# Rates and barriers of a trapped vacancy from its escape statistics

A vacancy in germanium sits between two phosphorus atoms, as the common nearest neighbour of both. It moves by exchanging places with one of its four nearest neighbours. An exchange with phosphorus keeps it beside a phosphorus atom; an exchange with germanium is counted as escape. The escape times and the final arrangement of the phosphorus atoms together determine the rates inside this basin. The aim is to infer these rates, and the barriers behind them, from such statistics.

## States and exits

Let M be the middle site, and let L and R be the two neighbouring sites that hold phosphorus when the vacancy is at M. The basin has three configurations:

- **C**: the vacancy is at M, in the chain P–V–P.
- **L**: the vacancy has exchanged with the phosphorus atom at L, giving V–P–P.
- **R**: the mirror image, P–P–V.

From C, two exchanges with phosphorus lead to L and R, and two exchanges with germanium lead out. From L or R, one exchange with phosphorus leads back to C, and three exchanges with germanium lead out.

The exits differ in what they leave behind. Escape from C leaves the phosphorus atoms as second neighbours (exit S). Escape from L or R leaves them as nearest neighbours (exit N). Observation stops at the first exchange with germanium.

By mirror symmetry L and R have equal rates. Their probabilities can therefore be added to give one end state E, which obeys a closed equation. Let $a$ be the total rate C→E, $b$ the rate E→C, $c$ the total escape rate from C, and $d$ the total escape rate from E. All four are positive and constant in time.

## Escape time and exit probabilities

With rows as starting states, in the order C, E for states and S, N for exits,

$$
Q=\begin{pmatrix}-(a+c)&a\\ b&-(b+d)\end{pmatrix},\qquad
R_{\rm x}=\begin{pmatrix}c&0\\0&d\end{pmatrix}.
$$

The diagonal of $Q$ contains the escape rates, so $Q\mathbf 1+R_{\rm x}\mathbf 1=0$, where $\mathbf 1$ is a column of ones.

For an initial row vector $p$, the probabilities of still occupying the basin states are $p\,e^{Qt}$. An exit can be reached from every state. Hence there are a time $t_0$ and a number $q<1$ such that the survival probability after $t_0$ is at most $q$ from either start. By the Markov property it is at most $q^n$ after $nt_0$, so $e^{Qt}\to0$ and its time integral converges. Integrating $\frac{d}{dt}e^{Qt}=Qe^{Qt}$ from zero to infinity gives

$$
Q\int_0^\infty e^{Qt}\,dt=-I,\qquad
\int_0^\infty e^{Qt}\,dt=(-Q)^{-1}.
$$

The mean of a non-negative random time is the integral of its survival probability, here $p\,e^{Qt}\mathbf 1$. The probability flowing into the exits per unit time is $p\,e^{Qt}R_{\rm x}$. Therefore

$$
\langle t\rangle=p(-Q)^{-1}\mathbf 1,\qquad
\text{exit probabilities}=p(-Q)^{-1}R_{\rm x}.
$$

Let $\tau_C,\tau_E$ be the mean escape times from the two starts, and let $u,w$ be the probabilities of exit N from C and from E. With $D=\det(-Q)=ad+bc+cd$, matrix inversion gives

$$
\tau_C=\frac{a+b+d}{D},\quad
\tau_E=\frac{a+b+c}{D},\quad
u=\frac{ad}{D},\quad
w=\frac{(a+c)d}{D}.
$$

## Data

The following values are made for this exercise and rounded as data are. They have the form that a kinetic simulation at 700 K would yield. Each average comes from its own set of trajectories, so the four errors are independent. The standard uncertainties include rounding.

| Quantity | Value | Standard uncertainty |
|---|---:|---:|
| $\tau_C$ (ns) | 387.2 | 0.4 |
| $\tau_E$ (ns) | 267.3 | 0.3 |
| $u$ | 0.6560 | 0.0005 |
| $w$ | 0.7816 | 0.0004 |

**Problem.** Find the four rates, the corresponding barriers, the energy difference between the end and middle configurations, and the mean number of phosphorus jumps before escape from C. Carry the data errors through to each result.

## Inverting the statistics

Multiplying the escape times and exit probabilities by $-Q$ turns the inverse problem into linear equations, one pair for each starting state. For C, the equations for the time and for exit N are

$$
(a+c)\tau_C-a\tau_E=1,\qquad (a+c)u-aw=0.
$$

The second gives $a+c=aw/u$. Inserting this into the first gives

$$
a=\frac{u}{X},\qquad c=\frac{w-u}{X},\qquad X=w\tau_C-u\tau_E.
$$

For E, use the time and exit S, whose probabilities are $1-u$ from C and $1-w$ from E:

$$
(b+d)\tau_E-b\tau_C=1,\qquad (b+d)(1-w)-b(1-u)=0.
$$

The same elimination gives

$$
b=\frac{1-w}{Y},\qquad d=\frac{w-u}{Y},\qquad
Y=(1-u)\tau_E-(1-w)\tau_C.
$$

The rates are positive when $0<u<w<1$, $X>0$ and $Y>0$. The data meet these conditions, with $X=$ 127 ns and $Y=$ 7.39 ns. Four data then fix four rates uniquely. Because any data within these conditions are reproduced exactly, the agreement of the fit is no test of the model.

## From rates to barriers

Assume that every individual path has an Arrhenius rate $\nu e^{-E/k_BT}$ with the same prefactor $\nu=k_B\Theta/h$. The Debye temperature $\Theta=$ 373 K is a compiled value (M. Råsander 2015), which gives $\nu=$ 7.77 × 10¹² s⁻¹. Assume also that the three escape paths from an end configuration share one barrier. Counting the paths gives

$$
E_a=k_BT\ln\frac{2\nu}{a},\quad
E_b=k_BT\ln\frac{\nu}{b},\quad
E_c=k_BT\ln\frac{2\nu}{c},\quad
E_d=k_BT\ln\frac{3\nu}{d}.
$$

The factor in $E_a$ is 2 because $a$ includes the paths to both L and R. The rate $b$ has one path because each end configuration has one way back.

## How the data errors carry through

For small errors, the relative change of a rate $r$ is

$$
\frac{\delta r}{r}=\sum_j J_{rj}\,\delta y_j,\qquad
y=(\tau_C,\tau_E,u,w),\qquad
J_{rj}=\frac{\partial\ln r}{\partial y_j}.
$$

Let $\Delta=\tau_C-\tau_E$. Differentiating the inversion formulas gives these coefficients:

| Rate | $\tau_C$ | $\tau_E$ | $u$ | $w$ |
|---|---|---|---|---|
| $a$ | $-\dfrac{w}{X}$ | $\dfrac{u}{X}$ | $\dfrac{w\tau_C}{uX}$ | $-\dfrac{\tau_C}{X}$ |
| $b$ | $\dfrac{1-w}{Y}$ | $-\dfrac{1-u}{Y}$ | $\dfrac{\tau_E}{Y}$ | $-\dfrac{(1-u)\tau_E}{(1-w)Y}$ |
| $c$ | $-\dfrac{w}{X}$ | $\dfrac{u}{X}$ | $-\dfrac{w\Delta}{X(w-u)}$ | $\dfrac{u\Delta}{X(w-u)}$ |
| $d$ | $\dfrac{1-w}{Y}$ | $-\dfrac{1-u}{Y}$ | $\dfrac{(1-w)\Delta}{Y(w-u)}$ | $-\dfrac{(1-u)\Delta}{Y(w-u)}$ |

Since the data errors are independent,

$$
\left(\frac{\sigma_r}{r}\right)^2=\sum_j(J_{rj}\sigma_j)^2,\qquad
\sigma_{E_r}=k_BT\,\frac{\sigma_r}{r},
$$

where the second relation holds at fixed $T$ and $\nu$. The inferred values are:

| Process | Rate (s⁻¹) | Relative error (%) | Barrier (eV) | Error (meV) |
|---|---:|---:|---:|---:|
| $a$: C→E | 5.15 × 10⁶ | 0.36 | 0.9000 | 0.22 |
| $b$: E→C | 2.96 × 10⁷ | 3.4 | 0.7528 | 2.1 |
| $c$: C→S | 9.87 × 10⁵ | 0.46 | 0.9997 | 0.28 |
| $d$: E→N | 1.70 × 10⁷ | 2.9 | 0.8524 | 1.8 |

The rates $b$ and $d$ contain $Y$, the difference of two products of the data. A relative error in $\tau_E$ enters both rates multiplied in magnitude by

$$
\frac{(1-u)\tau_E}{Y}=\frac{(b+d)(a+b+c)}{D},
$$

which is 12.4 here. The corresponding factor for $a$ and $c$ is $u\tau_E/X=$ 1.38. If $b$ grows while the other rates stay fixed, the factor for $b$ and $d$ approaches $b/c$ in ratio. Rapid return to C thus makes the rates out of E progressively harder to infer from escape statistics.

The error magnification factor for $\tau_E$, the magnitude by which a relative error in $\tau_E$ is multiplied in the inferred rates, is plotted against $b$, with $a=$ 5.15 × 10⁶ s⁻¹, $c=$ 9.87 × 10⁵ s⁻¹ and $d=$ 1.70 × 10⁷ s⁻¹ held fixed. For $b$ and $d$ it keeps rising and approaches $b/c$, while for $a$ and $c$ it levels off.

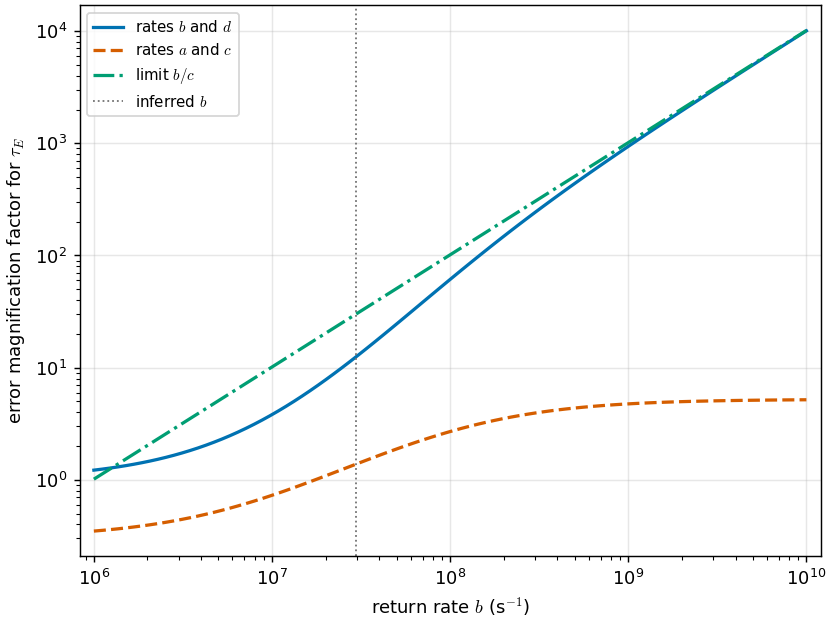

The prefactor introduces a separate, common shift. Replacing $\nu$ by $f\nu$ raises every inferred barrier by $k_BT\ln f$. For $f=2$ the shift is 41.8 meV, which is larger than each statistical error in the table.

## Energy difference between the configurations

An exchange between C and L crosses the same saddle in both directions. Subtracting its two barriers gives the energy of an end configuration relative to the middle configuration:

$$
E_L-E_C=E_a-E_b=k_BT\ln\frac{2b}{a}.
$$

The common prefactor cancels. The errors of $a$ and $b$ come from the same data, so their coefficients must be subtracted before squaring:

$$
\sigma_{E_L-E_C}=k_BT\left[\sum_j(J_{bj}-J_{aj})^2\sigma_j^2\right]^{1/2}.
$$

The result is $E_L-E_C=$ 147.2 meV with a standard uncertainty of 2.1 meV. In this model the vacancy has its lower energy between the two phosphorus atoms.

## Phosphorus jumps before escape

Each transition between C and E moves one phosphorus atom by one bond. For a start in C, the mean times spent in C and E are the first-row elements of $(-Q)^{-1}$. The exit probabilities give these times as $(1-u)/c$ and $u/d$. Multiplication by the exchange rates yields the mean number of phosphorus jumps:

$$
n_C=\frac{a(1-u)}{c}+\frac{bu}{d}
=\frac{u(2-u-w)}{w-u}.
$$

The escape times cancel, leaving the two exit probabilities. Their errors enter through

$$
\frac{\partial n_C}{\partial u}=\frac{w(2-w-2u)+u^2}{(w-u)^2},\qquad
\frac{\partial n_C}{\partial w}=-\frac{2u(1-u)}{(w-u)^2}.
$$

Adding the two independent contributions in quadrature gives $n_C=$ 2.937 with a standard uncertainty of 0.016. This number counts individual jumps, including those that reverse an earlier one.